Dear colleague,

The electron temperature of your microwave oxygen source follows from counting ions: each ion made in the volume has to leave through a wall or through the extraction aperture. The plasma density drops out of this count, and what remains is an equation for the temperature. Below, $T_e$ is an energy (Boltzmann's constant is included), $e>0$ is the elementary charge, $m$ the electron mass and $M$ the ion mass.

\section*{Premises}

\begin{enumerate}
\item The discharge is steady. It holds one kind of positive ion, singly charged, and no negative ions. In the plasma volume $V$ the electron and ion densities are therefore equal; I call both $n(\mathbf r)$.
\item The electrons are Maxwellian, and $T_e$ is uniform. The gas density $n_g$ is uniform too, and is set by pressure and gas temperature.
\item Ions are born at rest, when a single electron strikes a ground-state molecule, with rate coefficient $K_{iz}(T_e)$. They do not recombine in the volume.
\item The sheaths have zero thickness on the scale of the source, so $V$ is the inner volume of the chamber. Across the aperture the plasma ends on a fixed flat surface.
\item The ions are cold and the sheaths collisionless. At each boundary, aperture included, ions leave with the normal speed given by the Bohm criterion taken with equality,
\begin{equation}
u_B=\sqrt{T_e/M}. \label{bohm}
\end{equation}
\item Magnetic forces, electron inertia and electron friction are left out of the transport equations.
\end{enumerate}

\section*{The balance}

Let $\mathbf u$ be the ion flow velocity. In steady state the divergence of the ion flux equals the rate of ionisation per volume:
\begin{equation}
\nabla\cdot(n\mathbf u)=n_gK_{iz}\,n. \label{cont}
\end{equation}
Integrate this over $V$. Gauss's theorem turns the left side into a flux through the boundary. Divide the boundary into pieces $S_j$ of area $A_j$, the walls and the aperture. The outward normal speed is $u_B$ on each of them, and since $T_e$ is uniform, $u_B$ comes out of the integrals:
\begin{equation}
u_B\sum_j\int_{S_j}n\,dS=n_gK_{iz}\int_V n\,dV. \label{gauss}
\end{equation}
Now define the mean density and, for each piece of boundary, the ratio of edge density to mean density:
\begin{equation}
\bar n=\frac1V\int_V n\,dV,\qquad
h_j=\frac{1}{A_j\bar n}\int_{S_j}n\,dS. \label{h}
\end{equation}
With these, equation (\ref{gauss}) reads
\begin{equation}
u_B\,\bar n\sum_j h_jA_j=n_gK_{iz}\,\bar n\,V .
\end{equation}
The factor $\bar n>0$ stands on both sides. Dividing by it gives
\begin{equation}
\frac{K_{iz}(T_e)}{u_B(T_e)}=\frac{1}{n_gd_{\rm eff}},\qquad
d_{\rm eff}=\frac{V}{A_{\rm eff}},\qquad
A_{\rm eff}=\sum_jh_jA_j. \label{balance}
\end{equation}
The effective loss area is thus the geometric area weighted by the edge-to-mean density ratios.

\section*{Why no density hides in $h_j$}

The cancellation is complete if the $h_j$ do not depend on $\bar n$, and the force balance shows that they do not. Let $\phi$ be the potential and $\nu_m$ the collision frequency of ions with the gas, which may depend on $n_g$ and $|\mathbf u|$ but not on $n$. For cold ions born at rest,
\begin{equation}
\nabla\cdot(Mn\mathbf u\mathbf u)=-en\nabla\phi-M\nu_mn\mathbf u .
\end{equation}
By the product rule and equation (\ref{cont}), the left side is $Mn(\mathbf u\cdot\nabla)\mathbf u+Mn_gK_{iz}n\mathbf u$. The electrons balance pressure against the electric force, $en\nabla\phi=T_e\nabla n$. Insert both and divide by $Mn$:
\begin{equation}
(\mathbf u\cdot\nabla)\mathbf u=-u_B^2\,\nabla\ln n-(n_gK_{iz}+\nu_m)\mathbf u. \label{mom}
\end{equation}
Replace $n$ by $\lambda n$ with a constant $\lambda>0$ and keep $\mathbf u$. Equation (\ref{cont}) is linear in $n$, so $\lambda$ cancels there. In equation (\ref{mom}), $\ln n$ gains a constant, whose gradient is zero. The boundary condition concerns $\mathbf u$ and is untouched. Hence $\lambda n$ is a solution whenever $n$ is, at the same $T_e$ and $n_g$. In equation (\ref{h}) both the edge integral and $\bar n$ are multiplied by $\lambda$, so each $h_j$ keeps its value. Particle balance fixes $T_e$ and leaves the level of the density free.

\section*{The rate coefficient}

To solve equation (\ref{balance}) we need $K_{iz}$. Treat the molecules as at rest compared with the electrons. An electron of energy $E$ has speed $\sqrt{2E/m}$, and the normalised Maxwellian energy distribution is $2\pi^{-1/2}T_e^{-3/2}\sqrt E\,e^{-E/T_e}$. Averaging cross-section times speed gives
\begin{equation}
K_{iz}=\sqrt{\frac{8}{\pi m}}\;T_e^{-3/2}\int_0^\infty\sigma(E)\,E\,e^{-E/T_e}\,dE. \label{rate}
\end{equation}
As a model I take a cross-section that is zero below a threshold $E_{iz}$ and rises above it towards a plateau $\sigma_0$:
\begin{equation}
\sigma(E)=\sigma_0\left(1-\frac{E_{iz}}{E}\right),\qquad E>E_{iz}.
\end{equation}
Then $\sigma E=\sigma_0(E-E_{iz})$. With $x=E-E_{iz}$ the integral becomes
\begin{equation}
\sigma_0e^{-E_{iz}/T_e}\int_0^\infty x\,e^{-x/T_e}\,dx=\sigma_0T_e^2\,e^{-E_{iz}/T_e},
\end{equation}
and therefore
\begin{equation}
K_{iz}=\sigma_0\sqrt{\frac{8T_e}{\pi m}}\;e^{-E_{iz}/T_e}. \label{K}
\end{equation}

\section*{Solving for the temperature}

Divide equation (\ref{K}) by equation (\ref{bohm}). The factors $\sqrt{T_e}$ cancel, and the balance (\ref{balance}) becomes
\begin{equation}
\Lambda\,e^{-E_{iz}/T_e}=1,\qquad
\Lambda=\sigma_0n_gd_{\rm eff}\sqrt{\frac{8M}{\pi m}} .
\end{equation}
Take the $h_j$ as given numbers, so that $\Lambda$ does not depend on $T_e$. As $T_e$ runs from zero to infinity, the exponential rises steadily from 0 towards 1. There is one solution if $\Lambda>1$, namely
\begin{equation}
T_e=\frac{E_{iz}}{\ln\Lambda}, \label{Te}
\end{equation}
and none if $\Lambda\le1$, because ionisation then falls short of the loss at every temperature.

At fixed gas temperature and fixed $h_j$, $\Lambda$ is proportional to the pressure $p$. Differentiating equation (\ref{Te}) gives
\begin{equation}
\frac{dT_e}{d\ln p}=-\frac{E_{iz}}{(\ln\Lambda)^2}=-\frac{T_e^2}{E_{iz}}. \label{sens}
\end{equation}
A higher pressure means a lower electron temperature.

\section*{Your source at 0.2 Pa}

Take a cylindrical chamber of radius $R=50$ mm and length $L=100$ mm, with an extraction slit of 2 mm by 40 mm in one end plate. The ion is O$_2^+$, with mass 32 amu. The remaining inputs are assumed model parameters: gas temperature 400 K, threshold $E_{iz}=12$ eV, plateau $\sigma_0=0.02$ nm$^2$, and density ratios $h_e=0.5$ at the end faces, slit included, and $h_s=0.4$ at the side wall. The temperature found below is therefore that of the model.

The ideal gas law gives $n_g=p/(k_BT_g)$, which is 36.2 molecules per cubic micrometre. The volume is $\pi R^2L$, and the effective area is $2\pi R^2h_e+2\pi RLh_s$, so
\begin{equation}
d_{\rm eff}=\frac{RL}{2(h_eR+h_sL)},
\end{equation}
which is 38.5 mm. This leads to $\Lambda=10.7$, which exceeds 1, so a steady state exists. Equation (\ref{Te}) then gives
\begin{equation}
T_e=5.06\ \mathrm{eV}.
\end{equation}

To check the balance, compare the two rates per ion. The Bohm speed is 3.90 km/s, so ions are lost at the rate $u_B/d_{\rm eff}$, or 102 per millisecond. Equation (\ref{K}) gives an ionisation rate $n_gK_{iz}$ of 102 per millisecond. The two agree.

The slit receives the share $h_eA_{\rm slit}/A_{\rm eff}$ of all ions made, which is 0.196 per cent; the walls take the rest. By equation (\ref{sens}), to first order, a pressure rise of one per cent lowers $T_e$ by 21.3 meV. With the same gas temperature and density ratios, the model has no steady state at or below $p/\Lambda$, which is 0.0186 Pa.

The electron temperature $T_e$ from equation (\ref{Te}) is plotted against pressure for your chamber, with $T_g=400$ K, $E_{iz}=12$ eV, $\sigma_0=0.02$ nm$^2$, $h_e=0.5$ and $h_s=0.4$ held fixed. It climbs steeply towards the low-pressure limit and falls ever more slowly on the logarithmic pressure scale as the pressure rises; the vertical line marks your operating pressure.

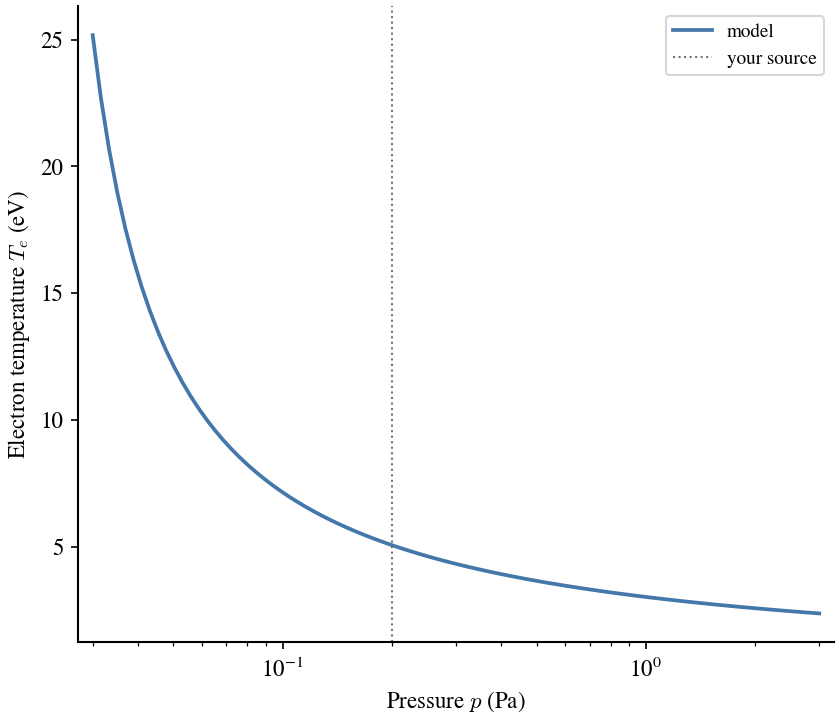

